# Inferring Eyring parameters from a lagged-viscosity log

## The problem

A process simulation treats wet thermal SiO₂ under a LOCOS mask edge at 1000 °C as a viscous fluid. At one node the shear rate $g$ is held fixed while the solver iterates on the shear stress $\tau$. Each pass computes the viscosity from the previous stress. The following log values are made up for this exercise and rounded as data are.

| Quantity | Value | Standard uncertainty |
|---|---|---|
| Imposed shear rate $g$ | 2 × 10⁻⁵ s⁻¹ | none (solver setting) |
| Converged shear stress $\tau$ | 150 MPa | 2 MPa |
| Size ratio $r$ of successive stress corrections, late in the iteration | 0.66 | 0.01 |

The corrections alternate in sign. The errors in $\tau$ and $r$ are independent.

**Find** the low-stress viscosity $\eta_0$ and the critical stress $S_c$ of the Eyring model, and the shear rate at which this iteration loses local convergence. Give an uncertainty for each.

## Model and convention

The shear stress is viscosity times shear rate, $\tau=\eta g$ with $g>0$, and

$$\eta(\tau)=\eta_0\,\frac{x}{\sinh x},\qquad x=\frac{\tau}{S_c}.$$

With $G=\eta_0 g/S_c$, the converged stress satisfies $x=Gx/\sinh x$. Since $x>0$, this gives

$$\sinh x=G,\qquad \tau=S_c\,\operatorname{asinh}\frac{\eta_0 g}{S_c}.$$

## What the correction ratio measures

The solver performs $x_{n+1}=F(x_n)$ with $F(x)=Gx/\sinh x$. Differentiating and then inserting $G=\sinh x$ gives the multiplier at the solution:

$$F'(x)=G\,\frac{\sinh x-x\cosh x}{\sinh^2x}=1-x\coth x.$$

Near the solution, an error $e_n$ becomes $e_{n+1}=F'e_n+O(e_n^2)$. Successive corrections $x_{n+1}-x_n$ therefore have a ratio that tends to $F'$. For $x>0$ we have $x\coth x>1$, so $F'$ is negative, which explains the alternating signs. The logged size ratio is

$$r=x\coth x-1.$$

The right-hand side has slope

$$D(x)=\coth x-\frac{x}{\sinh^2x}=\frac{\sinh 2x-2x}{2\sinh^2x}>0.$$

It rises from 0 without bound, so each $r>0$ fixes one $x>0$.

## Inversion

1. Solving $x\coth x=1+r$ numerically gives $x=$ 1.504.
2. The stress scale follows from $S_c=\tau/x$, which is 99.8 MPa.
3. The viscosity follows from $\eta_0=S_c\sinh x/g$, which is 1.066 × 10¹³ Pa s.

Local convergence requires $|F'|<1$, that is $x\coth x<2$. The boundary is $x_c=$ 1.915, or $G_c=\sinh x_c=$ 3.32. In terms of the log, the limiting shear rate is

$$g_c=\frac{G_cS_c}{\eta_0}=g\,\frac{\sinh x_c}{\sinh x},$$

which evaluates to 3.106 × 10⁻⁵ s⁻¹.

## How data errors carry through

For small errors we keep first-order terms. A change $\delta r$ shifts $x$ by $\delta x=\delta r/D$. Taking logarithmic differentials of $S_c=\tau/x$ and $\eta_0=\tau\sinh x/(xg)$ gives

$$\frac{\delta S_c}{S_c}=\frac{\delta\tau}{\tau}-a\,\delta r,\qquad a=\frac{1}{xD},$$

$$\frac{\delta\eta_0}{\eta_0}=\frac{\delta\tau}{\tau}+b\,\delta r,\qquad b=\frac{\coth x-1/x}{D}.$$

Subtracting the second from the first gives the relative error of $g_c$:

$$\frac{\delta g_c}{g_c}=-(a+b)\,\delta r=-\frac{\coth x}{D}\,\delta r.$$

The stress error cancels. Here $a=$ 0.858 and $b=$ 0.566. Because the two data errors are independent, their contributions add in quadrature:

| Result | Value | Standard uncertainty | Relative |
|---|---|---|---|
| $S_c$ | 99.8 MPa | 1.6 MPa | 1.6 % |
| $\eta_0$ | 1.066 × 10¹³ Pa s | 1.5 × 10¹¹ Pa s | 1.4 % |
| $g_c$ | 3.106 × 10⁻⁵ s⁻¹ | 4.4 × 10⁻⁷ s⁻¹ | 1.4 % |

The errors of $S_c$ and $\eta_0$ are correlated because both contain $\delta\tau$ and $\delta r$. With standard uncertainties $u_\tau$ and $u_r$, their relative covariance is

$$\left(\frac{u_\tau}{\tau}\right)^2-ab\,u_r^2,$$

which corresponds to a correlation coefficient of 0.56. Treating the two table rows as independent would give $g_c$ a relative uncertainty of 2.1 %, larger than the correct 1.4 %. Store the covariance with the parameters, or compute $g_c$ directly from $r$.

## Using the result

Suppose the next run doubles the shear rate at the same temperature, with the same $\eta_0$ and $S_c$. The new rate lies above $g_c$ by 20 standard uncertainties of $g_c$. The correction ratio at the new solution would be 1.22, which exceeds 1, so the solution repels nearby iterates.

The plot below shows the correction ratio at the solution against the shear rate, with $\eta_0$ fixed at 1.066 × 10¹³ Pa s and $S_c$ at 99.8 MPa. The ratio rises steadily with $g$ and crosses 1 at $g_c$, which lies between the logged rate and its double.

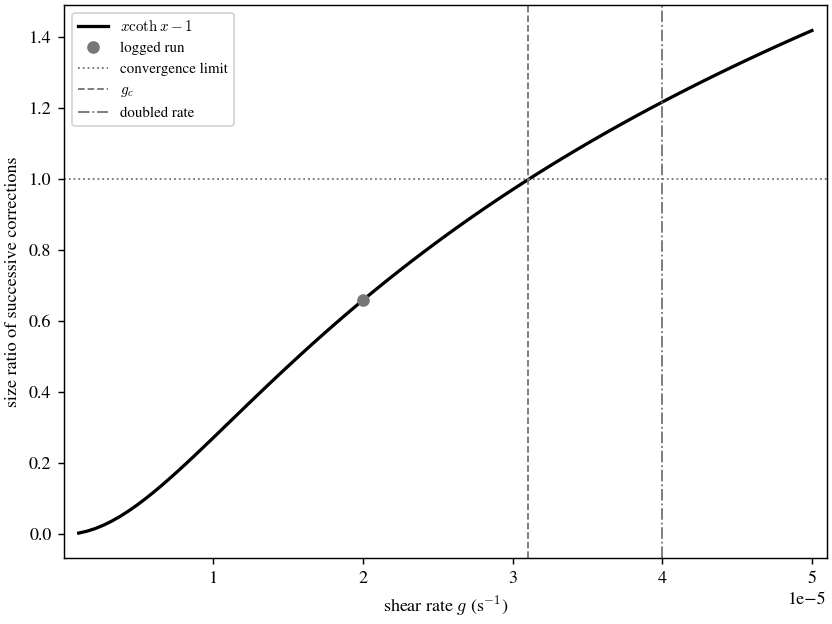

The stress itself still exists. The inverse-sinh formula gives 215 MPa without iteration. The loss of convergence therefore belongs to the lagged update, and the remedy at this node is to evaluate that formula directly.